Does the capture barrier of a nitride trap survive a change in stiffness?

Question

I am modelling an electron trap in a storage nitride with thermal energy Wth = 1.5 eV and optical energy Wopt = 2.5 eV. With linear coupling to one classical mode, the barriers for multiphonon emission to the band edge and for capture from it are

B_em = Wopt² / [4(Wopt − Wth)]
B_cap = (Wopt − 2Wth)² / [4(Wopt − Wth)]

They give me B_em = 1.56 eV and B_cap = 62.5 meV. Linear coupling makes the mode equally stiff whether the trap is filled or empty. Where does that enter, and what happens to my barriers if the two stiffnesses differ by an assumed 10 %?

Answer

Your emission barrier changes by a few percent, but your capture barrier changes by more than half of itself. Let the empty trap be stiffer than the filled one by a fraction η, so that k_empty = (1 + η) k_filled. With Wth and Wopt held at their given values, both barriers shift to first order by

δB = η Wopt² (2Wth − Wopt) / [8(Wopt − Wth)²]

For an assumed η = 0.1, this is 39.1 meV in your trap.

Conventions

"Empty" means that the electron sits at the band edge with no kinetic energy. Wth is the difference between the minima of the two potential energy curves. Wopt is the vertical distance from the minimum of the filled curve up to the empty curve. The mode is classical, and a barrier is the height of the lowest crossing of the curves above the starting minimum.

Scale the mode coordinate x so that the filled minimum is at x = 0 and the empty minimum at x = 1. Write λ = Wopt − Wth, which is positive. The energy of the empty state is then

U_empty(x) = Wth + λ(1 − x)²

This has the right minimum, Wth at x = 1, and the right vertical energy, Wopt at x = 0. The filled curve has its minimum at zero energy and is softer by the factor 1 + η:

U_filled(x) = λx² / (1 + η)

Where the assumption enters

Subtract the curves to get the depth of the electron below the band edge:

g(x) = U_empty − U_filled = Wopt − 2λx + σλx², with σ = η/(1 + η)

Linear coupling means that g is linear in x. That requires σ = 0, hence η = 0 and equal stiffness. The crossing condition g = 0 is then a linear equation with the solution

x₀ = Wopt / (2λ)

The capture barrier is the height of the crossing above the empty minimum, λ(x₀ − 1)². Since x₀ − 1 = (2Wth − Wopt)/(2λ), this is your formula for B_cap. Adding Wth gives λx₀², which is your B_em.

So the assumption does its work in one place: it removes the quadratic term from the crossing condition.

The first correction

Now keep η to first order, where σ = η. Put x = x₀ + ηx₁ into g = 0 and collect the terms linear in η:

−2λx₁ + λx₀² = 0, so x₁ = x₀²/2

The crossing therefore moves outwards when the empty state is stiffer. The capture barrier λ(x − 1)² changes by

δB = 2λ(x₀ − 1) ηx₁ = ηλx₀²(x₀ − 1)

Inserting x₀ gives the formula at the top. The emission barrier shifts by the same amount, because B_em − B_cap = Wth whatever the stiffness.

The sign depends on which side of the empty minimum the crossing lies. In your trap Wopt is smaller than 2Wth, so x₀ = 1.25 lies beyond the minimum at x = 1. Moving the crossing outwards then means climbing the empty curve, and a positive η raises the barrier. For Wopt > 2Wth the crossing lies between the minima, and a positive η lowers it.

Why capture suffers more

Divide the common shift by each barrier:

δB/B_em = η(2Wth − Wopt) / [2(Wopt − Wth)]
δB/B_cap = ηWopt² / [2(Wopt − Wth)(2Wth − Wopt)]

The difference 2Wth − Wopt stands in the numerator for emission and in the denominator for capture. As Wopt approaches 2Wth, the capture barrier vanishes as the square of this difference, while the shift vanishes as its first power. For your energies the multipliers of η are 0.250 for emission and 6.25 for capture.

With the assumed η = 0.1, the first-order changes are:

Emission: 39.1 meV on 1.56 eV, or 2.50 %
Capture: 39.1 meV on 62.5 meV, or 62.5 %

Is first order enough?

You can check this by solving the quadratic g = 0 without expanding it. Its lower crossing is the root with the smaller |x|, since U_filled grows as x²:

x = (Wopt/λ) / [1 + √(1 − σWopt/λ)]

This holds for η > −1 and σWopt ≤ λ. The full capture barrier is λ(x − 1)² with this x. It gives:

η = +0.1: B_cap = 109 meV, a rise of 46.7 meV
η = −0.1: B_cap = 30.1 meV, a fall of 32.4 meV

The first-order shift of ±39.1 meV lies between these two magnitudes. The inequality comes from the higher orders in η.

For a larger softening of the empty state, use the full root. The first-order capture barrier turns negative below η = −0.160, which cannot be right, since λ(x − 1)² is never negative.

The first-order line touches the full capture barrier at η = 0 and lies below it on both sides. Both are plotted against η, with Wth = 1.5 eV and Wopt = 2.5 eV held fixed. As the empty state softens, the full barrier falls to zero and then rises again, while the first-order line continues to negative values.

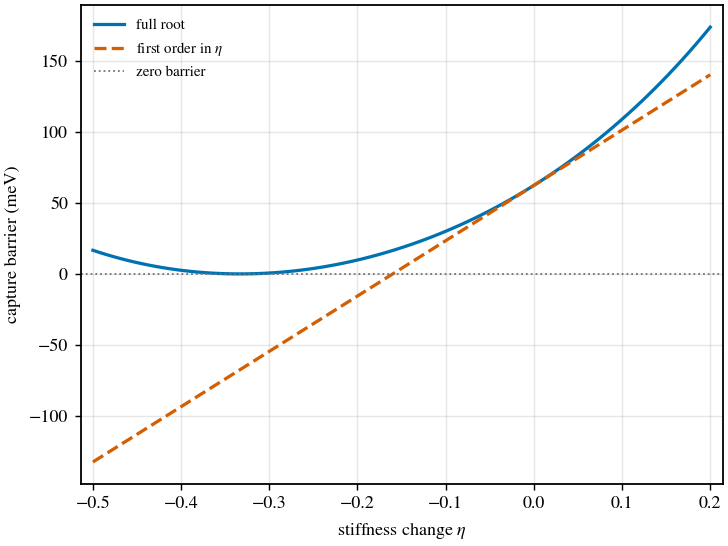

What happens to the barrierless condition

Capture is barrierless when the curves cross at the empty minimum. Setting x = 1 in U_filled = U_empty gives λ/(1 + η) = Wth, and therefore

Wopt = (2 + η) Wth

The familiar condition Wopt = 2Wth is the case η = 0. If you keep Wopt = 2Wth but let the stiffnesses differ, the linear correction vanishes, because x₀ = 1. The crossing still moves by η/2, and the leading capture barrier is Wth η²/4. A small mismatch of either sign then creates a barrier where the linear model has none.

Your own trap becomes barrierless at η = −0.333, that is, when the empty state has 0.667 times the stiffness of the filled one.

What it does to the rates

At 300 K, compare the Boltzmann factors exp(−B/k_BT), using the full barriers. For η = +0.1 the factor is divided by 6.09; for η = −0.1 it is multiplied by 3.50. The same numbers apply to emission and capture, because both barriers shift equally. The ratio of the two Boltzmann factors stays at exp(−Wth/k_BT).

So the small percentage change in B_em does not mean a small change in the emission factor: the exponent contains the shift in energy, divided by k_BT. These figures belong to the model with your two energies and the assumed stiffness change. To fix the capture barrier of a particular trap, you need η as a third input beside Wth and Wopt.